# How much ballast makes every finger fire?

**Student:** Ten identical fingers sit in parallel between pad and ground. Why should a resistor in each one decide whether they all conduct?

**Lecturer:** Because a finger that fires pulls the pad below the voltage its neighbours need to fire. Here are the premises:

- An off finger carries no current until its voltage reaches $V_{t1}$. It then goes over to the on branch.
- On the on branch the finger's voltage is $V_h+R_{on}I$. So $V_h<V_{t1}$ is the intercept of that line at zero current, and the line is used down to zero current.
- A finger survives settled currents up to and including $I_{t2}$.
- Each finger has its own series ballast $R_b$.
- The pad is driven by a current that rises slowly enough for the clamp to settle after each firing. The parameters stay constant during the rise.
- The trigger voltages differ by an arbitrarily small amount, so the fingers fire one at a time.

Write $\Delta=V_{t1}-V_h$ and $R=R_{on}+R_b$. With one finger on, the pad stands at $V_h+RI$. An off neighbour has no current in its ballast, so the whole pad voltage lies across it. It fires when

$$V_h+RI=V_{t1},\qquad\text{that is, at}\qquad I^*=\frac{\Delta}{R_{on}+R_b}.$$

The first finger must survive that current, $I^*\le I_{t2}$. Hence

$$R_b\ \ge\ R_{min}=\max\!\left(0,\ \frac{V_{t1}-V_h}{I_{t2}}-R_{on}\right).$$

**Student:** That gets the second finger on. What about the tenth?

**Lecturer:** Let $k$ fingers be on and let the total current be $I$. They share one pad voltage and have equal $V_h$ and $R$, so each carries $I/k$ and the pad stands at $V_h+RI/k$. The next finger fires at $I=kI^*$, when each conducting finger again carries $I^*$. Just afterwards the share drops to $kI^*/(k+1)$, and the pad drops to $V_h+k\Delta/(k+1)$. That is above $V_h$, so every fired finger stays on. The same inequality therefore serves at each step, and the number of fingers $N$ cancels.

**Student:** Could I save area with one resistor between the pad and all the drains?

**Lecturer:** Put a common resistor $R_c$ there. The fingers now see the node behind it, at $V_h+RI/k$. The drop $R_cI$ raises the pad, but it raises no off finger's voltage. $R_c$ is absent from the firing condition, so it cannot replace $R_b$.

If the individual ballasts differ, finger $j$ carries $\Delta/(R_{on}+R_{b,j})$ at the moment a neighbour fires. Each finger that may be on while another is off must then satisfy the inequality with its own ballast.

## Counting the dimensions

**Student:** The formula has four inputs. How many of them matter separately?

**Lecturer:** Let me first add a fifth, since it changes the scaling. Suppose an off finger carries a small current that rises with its voltage and reaches $I_{t1}<I_{t2}$ at $V_{t1}$. Its ballast then drops $R_bI_{t1}$ at the firing point, and the pad must supply that as well:

$$V_h+(R_{on}+R_b)I_{t2}\ \ge\ V_{t1}+R_bI_{t1}.$$

The quantities $V_{t1},V_h,R_{on},R_b,I_{t1},I_{t2}$ are six in number, built from two independent dimensions, voltage and current. That leaves four dimensionless groups. Adding one constant to both $V_{t1}$ and $V_h$ leaves the inequality unchanged, which removes another. Three remain:

$$\rho=\frac{R_{on}I_{t2}}{\Delta},\qquad \beta=\frac{R_bI_{t2}}{\Delta},\qquad \iota=\frac{I_{t1}}{I_{t2}}.$$

Dividing the inequality by $\Delta$ gives $\rho+\beta\ge1+\beta\iota$, so

$$\beta_{min}=\frac{\max(0,\,1-\rho)}{1-\iota}.$$

At $\iota=0$ this is the first result.

**Student:** What does $\rho$ mean physically?

**Lecturer:** It is the voltage the finger's own resistance develops at failure, divided by the voltage lost in snapback. If $\rho\ge1$, the finger lifts the pad back to $V_{t1}$ unaided. If $\rho<1$, ballast supplies the missing fraction $1-\rho$.

## Small and large, one parameter at a time

**Student:** Subtracting one resistance from another hardly needs an asymptotic theory.

**Lecturer:** The regimes still tell you which quantity sets the ballast. Take $\iota=0$ first.

**On-resistance.** For small $R_{on}$ the leading term is $\Delta/I_{t2}$, and the correction is $-R_{on}$. The ballast equals the on-resistance at $\rho=1/2$ and vanishes at $\rho=1$. For larger $R_{on}$ the minimum stays at zero, and an unballasted neighbour fires when the first finger is at the fraction $1/\rho$ of its failure current.

**Failure current.** For small $I_{t2}$ the ballast diverges as $\Delta/I_{t2}$, again with correction $-R_{on}$. It vanishes at $I_\times=\Delta/R_{on}$. Just below that point, set $I_{t2}=I_\times(1-\varepsilon)$:

$$R_{min}=R_{on}\left(\frac{1}{1-\varepsilon}-1\right)=R_{on}\left(\varepsilon+\varepsilon^2+\dots\right).$$

Above $I_\times$ no ballast is needed.

**Holding voltage.** For small $V_h$ the leading term is $V_{t1}/I_{t2}-R_{on}$, and the correction is $-V_h/I_{t2}$. The ballast vanishes at $V_{h\times}=V_{t1}-R_{on}I_{t2}$. Below that point it is $(V_{h\times}-V_h)/I_{t2}$.

**Trigger voltage.** The minimum is zero up to $V_{t1}=V_h+R_{on}I_{t2}$. For large $V_{t1}$ it grows as $V_{t1}/I_{t2}$, with correction $-(R_{on}+V_h/I_{t2})$.

**Pre-trigger current.** For small $\iota$,

$$\beta_{min}=(1-\rho)\left(1+\iota+\iota^2+\dots\right)\qquad(\rho<1).$$

As $\iota\to1$ it diverges as $(1-\rho)/(1-\iota)$, because the neighbour's ballast then takes back nearly all the voltage that the first finger's ballast adds. The ballast has doubled at $\iota=1/2$, which I take as the crossover.

**Student:** And the ballast itself, if I treat it as the knob?

**Lecturer:** Then look at the firing current $I^*=\Delta/(R_{on}+R_b)$, with $\iota=0$:

$$I^*=\frac{\Delta}{R_{on}}\left(1-\frac{R_b}{R_{on}}+\dots\right)\ \text{for } R_b\ll R_{on},\qquad
I^*=\frac{\Delta}{R_b}\left(1-\frac{R_{on}}{R_b}+\dots\right)\ \text{for } R_b\gg R_{on}.$$

The leading terms cross at $R_b=R_{on}$.

## Numbers for the ten-finger clamp

**Student:** Put values in. Which are you assuming?

**Lecturer:** All the device parameters. The model silicided NMOS clamp has $N=10$ fingers, with assumed $V_{t1}=$ 7 V, $V_h=$ 4.5 V, $R_{on}=$ 3 Ω and $I_{t2}=$ 0.2 A per finger. Then $\Delta=$ 2.50 V and $\rho=$ 0.240, and

$$R_{min}=\frac{\Delta}{I_{t2}}-R_{on}=9.50\ \Omega.$$

Changing one parameter at a time, with the others held, the need for ballast ends here:

| Parameter changed | Crossover formula | Value in the model |
|---|---|---|
| $R_{on}$ | $\Delta/I_{t2}$ | 12.5 Ω |
| $I_{t2}$ | $\Delta/R_{on}$ | 0.833 A |
| $V_h$ | $V_{t1}-R_{on}I_{t2}$ | 6.40 V |
| $V_{t1}$ | $V_h+R_{on}I_{t2}$ | 5.10 V |

**Student:** What if I leave the ballast out?

**Lecturer:** The second finger would fire when the first carries 0.833 A. The first fails at 0.2 A, before that. So the clamp withstands $I_{t2}$, however many fingers it has. With $R_b\ge R_{min}$ it withstands $NI_{t2}=$ 2 A. The withstand current jumps by the factor $N$ at $R_b=R_{min}$.

**Student:** And the pre-trigger current you insisted on?

**Lecturer:** With an assumed $I_{t1}=$ 10 mA, the minimum becomes 10 Ω. The first-order formula $R_{min}(1+\iota)$ gives 9.975 Ω. From here on I return to $I_{t1}=0$.

## Width, silicide and length

**Student:** Suppose I make each finger twice as wide. Do I need half the ballast?

**Lecturer:** Yes, if current flows uniformly across the width $w$. Then $I_{t2}=jw$ and $R_{on}=r/w$, with $j$ and $r$ independent of $w$. The group $\rho=jr/\Delta$ does not change with width, and for $\rho<1$

$$R_{min}=\frac{1}{w}\left(\frac{\Delta}{j}-r\right).$$

Now build the ballast as a drain strip of the same width, with length $L$ along the current and sheet resistance $R_s$. Its resistance is $R_sL/w$, so

$$L_{min}=\frac{1}{R_s}\left(\frac{\Delta}{j}-r\right).$$

The width has dropped out, and so has $N$.

**Student:** So silicide enters through $R_s$?

**Lecturer:** In this model, yes. Take an assumed finger width of 40 µm. With an assumed sheet resistance of 5 Ω per square for a silicided strip, $L_{min}=$ 76 µm. If silicide is left off the strip and its sheet resistance is an assumed 80 Ω per square, $L_{min}=$ 4.75 µm. At fixed $\Delta$, $j$ and $r$, the length scales as $1/R_s$.

## A finite pulse asks a second question

**Student:** My pulse has a peak. Do all ten fingers fire before it is reached?

**Lecturer:** That is a separate condition. Call the peak $I_p$. For survival there are three ranges:

1. For $I_p\le I_{t2}$ one finger can carry everything, so survival needs no ballast.
2. For $I_{t2}<I_p\le NI_{t2}$ survival requires $R_b\ge R_{min}$. This also suffices: while some finger is off, no conducting finger exceeds $I^*\le I_{t2}$, and once all are on each carries at most $I_p/N\le I_{t2}$.
3. For $I_p>NI_{t2}$ even equal sharing exceeds the limit, so no ballast saves the clamp.

The last finger fires at a total current of $(N-1)I^*$. To have it on by the peak, you need $(N-1)I^*\le I_p$. Combined with survival during the rise, this gives

$$R_b\ \ge\ R_{all}=\max\!\left[0,\ \Delta\,\max\!\left(\frac{1}{I_{t2}},\frac{N-1}{I_p}\right)-R_{on}\right].$$

The two inner terms cross at $I_p=(N-1)I_{t2}$. Below that current the pulse sets the ballast, which grows as $(N-1)\Delta/I_p$ with correction $-R_{on}$. Above it, $R_{all}=R_{min}$. At fixed $I_p$ and large $N$ the leading term is $N\Delta/I_p$, and the correction is $-(\Delta/I_p+R_{on})$.

**Student:** Take a peak of 1.5 A.

**Lecturer:** The crossover is at 1.80 A, so your pulse lies below it. At $R_b=R_{min}$, 8 fingers are on at the peak. Each carries 0.188 A, below $I_{t2}$, so the clamp survives with some fingers off. To have all ten on you need $R_{all}=$ 12 Ω.

## Too much ballast

**Student:** Then I'll add far more and stop worrying.

**Lecturer:** Watch the pad voltage. The first firing already takes the pad to $V_{t1}$. With all fingers on at the peak, it stands at

$$V_p=V_h+\frac{(R_{on}+R_b)I_p}{N}.$$

This stays at or below $V_{t1}$ as long as $R_{on}+R_b\le N\Delta/I_p$. For $I_p\le(N-1)I_{t2}$, the total resistance that fires every finger without raising the pad above $V_{t1}$ therefore lies in the window

$$\frac{(N-1)\Delta}{I_p}\ \le\ R_{on}+R_b\ \le\ \frac{N\Delta}{I_p}.$$

Its width is $\Delta/I_p$, a fraction $1/N$ of its upper edge. More fingers make the relative window narrower. For large $R_b$ the peak voltage grows as $R_bI_p/N$, with correction $V_h+R_{on}I_p/N$.

**Student:** And in ohms of ballast?

**Lecturer:** From 12 Ω to 13.7 Ω. Choose 13 Ω. Then $I^*=$ 0.156 A, the tenth finger fires at a total of 1.41 A, and the pad stands at 6.90 V at the peak.

The window between the two curves narrows as the peak current rises, and it closes at $NI_{t2}=$ 2 A. Its lower edge is $R_{all}$, which flattens at $R_{min}$ above 1.80 A, and its upper edge is the ballast that brings the pad to $V_{t1}$ at the peak. Both are plotted against $I_p$ for ten fingers with $\Delta=$ 2.50 V, $R_{on}=$ 3 Ω, $I_{t2}=$ 0.2 A and $I_{t1}=0$ held fixed.

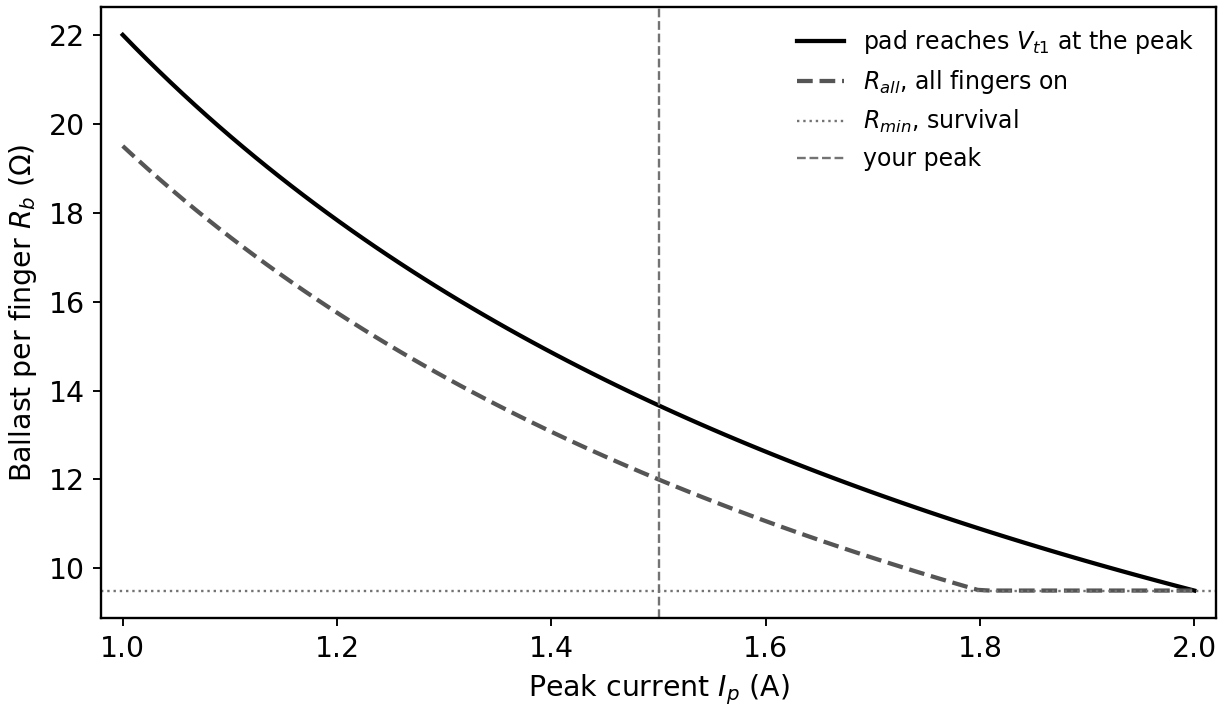

## When the fingers are not quite identical

**Student:** One finger could have a higher trigger voltage by a finite amount. Does your choice survive that?

**Lecturer:** Let the slow finger need $V_{t1}+\delta$. Replace $\Delta$ by $\Delta+\delta$ in its firing condition. While $\rho<1$, the minimum ballast in the other fingers rises by $\delta/I_{t2}$. For an assumed $\delta=$ 0.2 V that is 1 Ω, which takes the minimum to 10.5 Ω. The chosen ballast exceeds it.

**Student:** So all ten still fire at my peak?

**Lecturer:** No. The slow finger now fires last, at a total current of

$$(N-1)\,\frac{\Delta+\delta}{R_{on}+R_b}=1.52\ \text{A},$$

which is above the 1.5 A peak. The other nine are on, and each carries 0.167 A, less than $I_{t2}$. The clamp survives your pulse, but the tenth finger stays off.

**Student:** How hard does a small error in the inputs hit the minimum?

**Lecturer:** For $\rho<1$, differentiate $R_{min}=\Delta/I_{t2}-R_{on}$:

$$\frac{\Delta}{R_{min}}\frac{\partial R_{min}}{\partial\Delta}=\frac{1}{1-\rho},\qquad
\frac{I_{t2}}{R_{min}}\frac{\partial R_{min}}{\partial I_{t2}}=-\frac{1}{1-\rho}.$$

In the model, a small fractional change in $\Delta$ appears in the ballast multiplied by 1.32. The factor grows without bound as $\rho\to1$ because $R_{min}$ itself goes to zero there. The absolute slope $\partial R_{min}/\partial\Delta=1/I_{t2}$ stays finite, so near the crossover state the margin in ohms.